# Cracking or delamination: how a moulded package responds to a change

Vapour at excess pressure $p$ fills a circular delamination of radius $a$ beneath mould compound of thickness $h$. Which fails first, the compound or the interface, and how does the answer respond when one parameter changes?

## Model and reference case

The alumina-filled compound is treated as a homogeneous, isotropic, linearly elastic plate, clamped at $r=a$ to a rigid base. It is thin ($h\ll a$), its deflection is small against $h$, and it carries no stress before the vapour acts. The compound cracks when its largest tensile stress reaches the strength $\sigma_f$. The delamination grows as a circle when the energy release rate $G$ reaches a constant toughness $G_c$.

The model package has $h=$ 0.5 mm and $a=$ 4 mm. Its assumed properties are Young's modulus $E=$ 10 GPa, Poisson's ratio $\nu=$ 0.3, $\sigma_f=$ 50 MPa and $G_c=$ 25 J/m².

## The two critical pressures

With bending stiffness $D=Eh^3/[12(1-\nu^2)]$, the clamped plate deflects by

$$w(r)=\frac{p\,(a^2-r^2)^2}{64D}.$$

The radial and hoop bending moments per unit length are

$$M_r=\frac{p}{16}\left[(1+\nu)a^2-(3+\nu)r^2\right],\qquad M_\theta=\frac{p}{16}\left[(1+\nu)a^2-(1+3\nu)r^2\right].$$

Both are linear in $r^2$, so their extremes lie at the centre and the rim. For $0\le\nu\le 1/2$ the largest magnitude is $|M_r|=pa^2/8$ at the rim. The surface stress there is $6|M_r|/h^2=3pa^2/(4h^2)$, tensile on the face towards the vapour. Setting it equal to $\sigma_f$ gives the cracking pressure

$$p_c=\frac{4\sigma_f h^2}{3a^2}.$$

The strain energy is half the product of pressure and displaced volume:

$$U=\frac{p}{2}\int_0^a w\,2\pi r\,dr=\frac{\pi p^2a^6}{384D}.$$

At fixed pressure the potential energy is $U-2U=-U$. Its decrease per unit of new delaminated area is

$$G=\frac{1}{2\pi a}\frac{\partial U}{\partial a}=\frac{p^2a^4}{128D},$$

and $G=G_c$ gives the growth pressure

$$p_d=\frac{\sqrt{128\,D\,G_c}}{a^2}.$$

Dividing the two pressures and inserting $D$ yields

$$\left(\frac{p_c}{p_d}\right)^2=\frac{h}{h^*},\qquad h^*=\frac{6EG_c}{(1-\nu^2)\sigma_f^2}.$$

Cracking comes first when $h<h^*$, whatever the radius. In the reference case $h^*=$ 0.659 mm, so cracking leads. The growth pressure is higher by the factor $\sqrt{h^*/h}=$ 1.15.

The cracking pressure $p_c$ is compared with the growth pressure $p_d$ in the plot as the thickness $h$ varies, with $a=$ 4 mm and $E$, $\nu$, $\sigma_f$ and $G_c$ held at their reference values. Cracking has the lower curve to the left of $h^*=$ 0.659 mm and delamination growth to the right, and the lower curve sets the pressure at first failure.

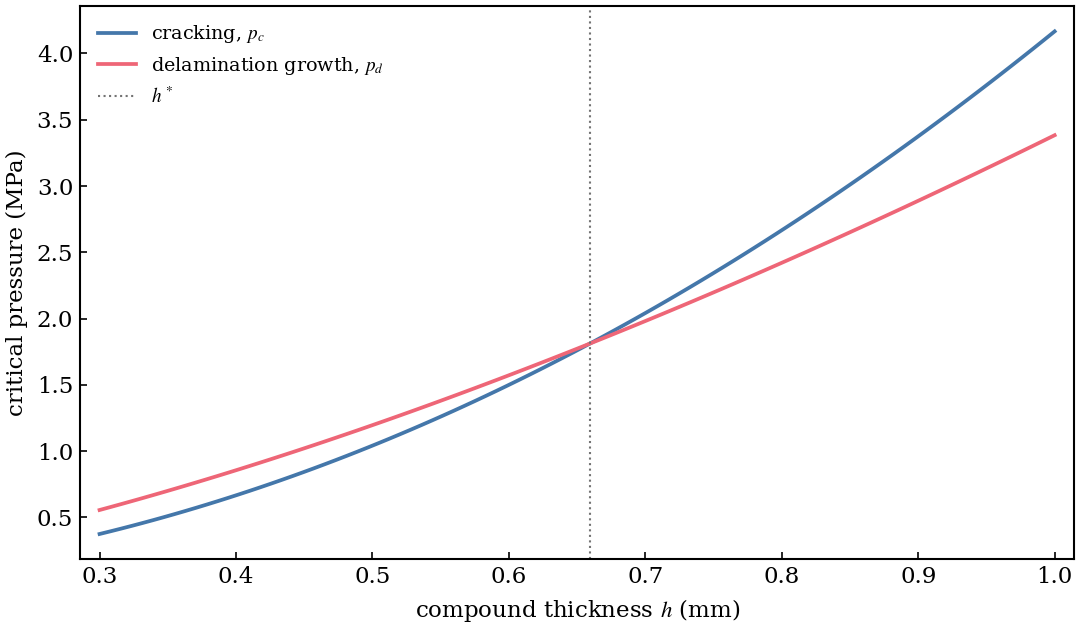

## Prediction by reasoning

Each change starts from the reference case and leaves the other parameters fixed.

1. **Wider delamination, $a=$ 6 mm.** Both pressures vary as $a^{-2}$. They fall together, and cracking still leads.
2. **Thicker compound, $h=$ 0.8 mm.** Cracking pressure rises as $h^2$, growth pressure as $h^{3/2}$. The new thickness exceeds $h^*$, so delamination takes the lead. The package gains less than the $h^2$ law promises.
3. **Weaker interface, $G_c$ halved.** The stress in the compound is unaffected, so $p_c$ stays. Growth pressure falls by $\sqrt2$, which is more than its margin over cracking. Delamination takes the lead at a lower pressure.
4. **Stiffer compound, $E$ doubled.** At given pressure the bending moment at the rim does not depend on $E$, so $p_c$ stays. The stored energy halves, so $p_d$ rises by $\sqrt2$. Cracking leads at the same pressure as before.
5. **Stronger compound, with an assumed $\sigma_f=$ 75 MPa.** Cracking pressure rises in proportion to $\sigma_f$ and overtakes $p_d$, which stays. The gain is capped by the original margin $\sqrt{h^*/h}$.

## Prediction by calculation

The last column divides the lower of the two critical pressures by its reference value.

| Case | $h^*$ (mm) | $p_c$ (MPa) | $p_d$ (MPa) | First failure | Relative pressure |
|---|---|---|---|---|---|
| Reference | 0.659 | 1.04 | 1.20 | cracking | 1 |
| 1. Wider | 0.659 | 0.463 | 0.532 | cracking | 0.444 |
| 2. Thicker | 0.659 | 2.67 | 2.42 | delamination | 2.32 |
| 3. Weaker interface | 0.330 | 1.04 | 0.846 | delamination | 0.812 |
| 4. Stiffer | 1.32 | 1.04 | 1.69 | cracking | 1 |
| 5. Stronger | 0.293 | 1.56 | 1.20 | delamination | 1.15 |

The largest central deflection at first failure, relative to thickness, occurs in case 1 and is 0.164.

## What follows a delamination

In cases 2, 3 and 5 the interface starts to grow at $p=p_d$. If the pressure is held there, $G$ increases as $a^4$ and growth continues. Meanwhile the cracking pressure falls as $a^{-2}$. It reaches the held pressure when the radius has grown by the factor

$$\frac{a_c}{a}=\sqrt{\frac{p_c}{p_d}}=\left(\frac{h}{h^*}\right)^{1/4}.$$

For the thicker compound this factor is 1.05: at held pressure, delamination leads to cracking after the radius has increased from 4 mm to 4.20 mm.